Pressure-ratio limit of a membrane stage that removes N₂ from SF₆

Setting and conventions

I want the largest nitrogen fraction that one membrane stage can deliver in its permeate while it holds SF₆ back on the high-pressure side. Index 1 is N₂ and index 2 is SF₆. The retained gas has total pressure p_high and N₂ mole fraction x. The permeate has total pressure p_low and N₂ mole fraction y. Both pressures are absolute, and r = p_low/p_high. With a prime marking the permeate side, the partial pressures are

p₁ = x p_high,  p₂ = (1 − x) p_high,
p₁′ = r y p_high,  p₂′ = r(1 − y) p_high.

The permeance Qᵢ is the molar flow per unit area and per unit difference of partial pressure, and the selectivity is a = Q₁/Q₂. I take 0 < x < 1, 0 < r < 1 and a > 1, so N₂ is the faster gas in my model membrane. The gases are ideal, the stage is steady and isothermal, each side is well mixed, and no sweep gas enters the permeate side.

I will show twice that

y/(1 − y) = a(x − r y)/[(1 − x) − r(1 − y)],  (1)

and that

y < min(1, x/r) for finite a,  y → min(1, x/r) as a → ∞.  (2)

Route 1: flux balance and the roots of a parabola

I take each molar flux to be proportional to that gas's own difference of partial pressure:

J₁ = Q₁ p_high (x − r y),
J₂ = Q₂ p_high [(1 − x) − r(1 − y)].  (3)

In the steady state the gas drawn off the permeate side equals the gas that crosses the membrane. With J = J₁ + J₂, this means J₁ = yJ and J₂ = (1 − y)J, and therefore

(1 − y)J₁ − yJ₂ = 0.  (4)

I insert (3) and divide by Q₂ p_high. The condition becomes F(y) = 0, where

F(y) = a(1 − y)(x − r y) − y[(1 − x) − r(1 − y)]
     = (a − 1) r y² − B y + a x,
B = 1 + (a − 1)(x + r).  (5)

This parabola opens upward. To locate its roots I evaluate it at three points:

F(x) = (a − 1) x (1 − x)(1 − r) > 0,
F(1) = −(1 − x) < 0,
F(x/r) = −(x/r)(1 − r) < 0.

The two negative values show that there are two real roots and that both 1 and x/r lie between them. The larger root thus exceeds 1 and is no mole fraction. Since F(x) is positive and x < 1, the point x lies below the smaller root, which consequently obeys

x < y < min(1, x/r).

At this root J₁ > 0 by (3), and then J₂ > 0 by (4). I may therefore write (4) as y/(1 − y) = J₁/J₂, which is (1). Solving the quadratic for the smaller root gives

y = 2a x / (B + √[B² − 4a(a − 1) r x]).  (6)

Next I vary the selectivity. At the smaller root ∂F/∂y is negative, while ∂F/∂a = (1 − y)(x − r y) is positive. Hence dy/da = −(∂F/∂a)/(∂F/∂y) is positive, and y rises with a. As a → ∞, B/a tends to x + r, and the square root divided by a tends to √[(x + r)² − 4rx] = |x − r|. So

y → 2x/(x + r + |x − r|) = x/max(x, r) = min(1, x/r),

which completes (2).

For x < r, I can also read off the limiting flux. Putting y = x/r in the second line of (3) gives J₂ → Q₂ p_high (1 − r), and dividing by 1 − y gives

J/(Q₂ p_low) → (1 − r)/(r − x).  (7)

In this limit the SF₆ permeance sets the total flux. If I raise a by lowering Q₂ toward zero, the flux vanishes with it.

Route 2: the fate of a single molecule

Here I set (3) aside and follow individual molecules through a permeate chamber of volume V at temperature T. I make three premises.

First, molecules of species i enter the chamber through the membrane at a mean rate Λᵢ = gᵢ pᵢ, where gᵢ is a constant. With the chamber evacuated this is the whole flow, so gᵢ is proportional to the permeance and g₁/g₂ = a.

Second, a molecule in the chamber goes back through the membrane with a constant probability per unit time kᵢ, independently of the other molecules.

Third, the pump removes it with a probability per unit time w, the same for both species. The pumped gas then has the composition of the chamber.

I fix kᵢ by considering equilibrium, with the pump off and the same partial pressure pᵢ on both sides. The chamber then holds pᵢV/(k_B T) molecules of species i, where k_B is Boltzmann's constant. Entries and returns must balance, so gᵢ pᵢ = kᵢ pᵢV/(k_B T), or

kᵢ = gᵢ k_B T/V.  (8)

Being constants, the kᵢ keep these values when the pump runs, and k₁/k₂ = a.

A molecule that entered a time t ago is still in the chamber with probability exp[−(kᵢ + w)t]. The probability that its stay ends with a return through the membrane is

Pᵢ = ∫₀^∞ kᵢ exp[−(kᵢ + w)t] dt = kᵢ/(kᵢ + w).

The mean number present is the sum of the survivors from all earlier times:

nᵢ = ∫₀^∞ Λᵢ exp[−(kᵢ + w)t] dt = Λᵢ/(kᵢ + w).

I convert this number to a pressure with pᵢ′ = nᵢ k_B T/V and use (8), which gives pᵢ′ = Pᵢ pᵢ. For the two gases,

r y = x P₁,  r(1 − y) = (1 − x) P₂.  (9)

The ratio r y/x is therefore the return probability of a nitrogen molecule, and it cannot exceed 1. Adding the two equations shows that w = 0 would require r = 1, so w is positive and both probabilities lie strictly between 0 and 1. The first equation then gives y < x/r and the second gives y < 1.

To obtain (1), I compare the odds of being pumped away, (1 − Pᵢ)/Pᵢ = w/kᵢ. The odds for SF₆ are a times those for N₂, so (9) yields

[(1 − x) − r(1 − y)]/[r(1 − y)] = a(x − r y)/(r y).

Multiplying by r y and dividing by the positive bracket in the left numerator gives (1).

For the limit I define s = w/k₂, so that P₁ = a/(a + s) and P₂ = 1/(1 + s). The sum of the equations (9) is

r = x a/(a + s) + (1 − x)/(1 + s).  (10)

The right side falls steadily from 1 to 0 as s runs from 0 to ∞, so a single pump rate holds the chosen r. I rearrange (10) as

(1 − x)/(1 + s) = r − x + x s/(a + s).

If x < r, the left side exceeds r − x, so s < (1 − r)/(r − x) whatever a is. Since 1 − P₁ = s/(a + s) < s/a,

0 < 1 − r y/x < (1 − r)/[a(r − x)],  (11)

and y → x/r as a → ∞.

If x ≥ r, the left side is smaller than x s/a, so s(1 + s) > a(1 − x)/x. Then s grows without bound as a → ∞, P₂ tends to zero, and the second equation of (9) gives y → 1. The two cases together are (2).

What the limit costs in SF₆

Let the feed have N₂ fraction z, and let θ be the fraction of the feed that permeates. The nitrogen balance z = θy + (1 − θ)x gives θ = (z − x)/(y − x). A working stage has 0 < θ < 1, hence x < z < y. With (2) this requires x > r z, a floor on the nitrogen left in the recovered gas at any selectivity.

The fraction of the incoming SF₆ that leaves with the permeate is

L = θ(1 − y)/(1 − z) = (z − x)(1 − y)/[(y − x)(1 − z)].  (12)

It decreases as y rises. For r z < x < r, inserting the ceiling y = x/r gives

L > (z − x)(r − x)/[x(1 − r)(1 − z)].  (13)

As an example I take z = 0.05, a target x = 0.02 and p_high = 1000 kPa. The selectivities below are assumed parameters, so the results belong to the model membrane. I compute y from (6) and L from (12).

With p_low = 100 kPa, so that r = 0.10:

a = 10:  y = 0.101,  L = 35.3 %
a = 100:  y = 0.180,  L = 16.2 %
a = 1000:  y = 0.198,  L = 14.2 %
a → ∞:  y → 0.200,  L → 14.0 %

With p_low = 10 kPa, so that r = 0.010:

a = 10:  y = 0.159,  L = 19.1 %
a = 100:  y = 0.591,  L = 2.26 %
a = 1000:  y = 0.917,  L = 0.292 %
a → ∞:  y → 1,  L → 0

At the higher permeate pressure and a = 100, solving (10) gives s = 11.0 and a nitrogen return probability P₁ = 0.901. By (9), y has already reached that fraction of its ceiling. The same membrane at the lower permeate pressure loses less SF₆ than an infinitely selective one at the higher pressure.

The pressure ratio r varies along the horizontal axis of the figure, where I plot y from (6) at fixed x = 0.02 for a = 10, 100 and 1000, together with the ceiling min(1, x/r), and mark the two permeate pressures of the example. For r well above x, the curves for the two larger selectivities crowd under x/r, so a better membrane gains little. For r well below x, each curve levels off at a value set by its selectivity.

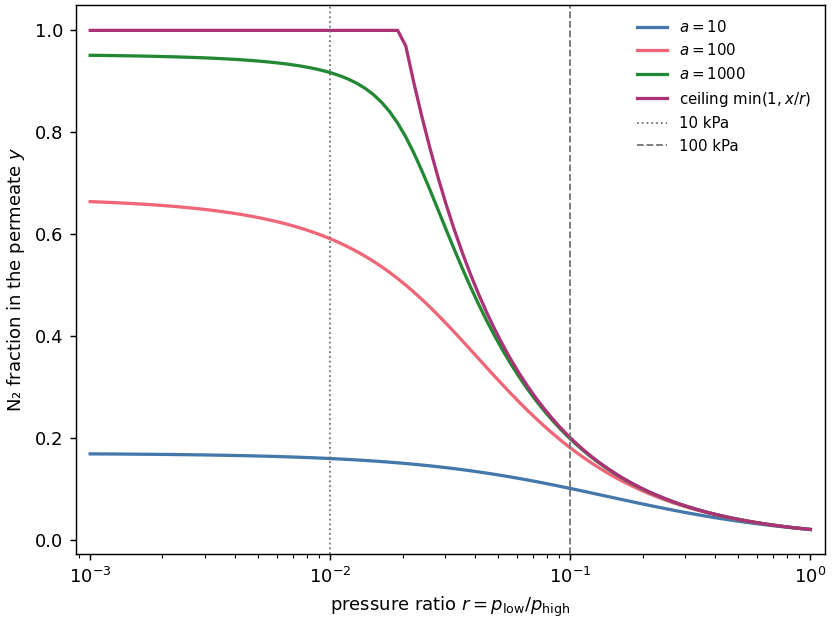

What each route assumes

Both routes assume two ideal gases, one temperature, a steady state, fixed total pressures and no sweep gas. Both use perfect mixing to identify the composition at each membrane face with that of the stream leaving that side. This is why x in (1) is the retained fraction, while the feed fraction z enters through the separate balance behind (12).

Route 1 assumes the linear, uncoupled flux law (3) with constant permeances, and it needs no picture of molecular motion. Its inequality follows from a weaker premise: if the nitrogen flux has the sign of p₁ − p₁′, then J₁ > 0 implies r y < x, whatever the size of the flux. I used linearity to obtain (1), the root (6) and the approach to the ceiling.

Route 2 assumes independent molecules, entry rates proportional to partial pressure, constant return rates, a pump that treats both species alike, and balance of entries and returns at equilibrium. That last premise, expressed in (8), makes the factor between pᵢ′ and pᵢ a probability.

The premises of Route 2 imply the flux law of Route 1. The net number of molecules crossing per unit time is Λᵢ − kᵢnᵢ = gᵢ(pᵢ − pᵢ′), which is (3) with Qᵢ = gᵢ/(N_A A), where A is the membrane area and N_A is Avogadro's constant. Equating the pumped flow w(n₁ + n₂) to N_A A J then gives s = J/(Q₂ p_low). The bound on s that led to (11) is thus the limiting flux (7), reached without solving the quadratic.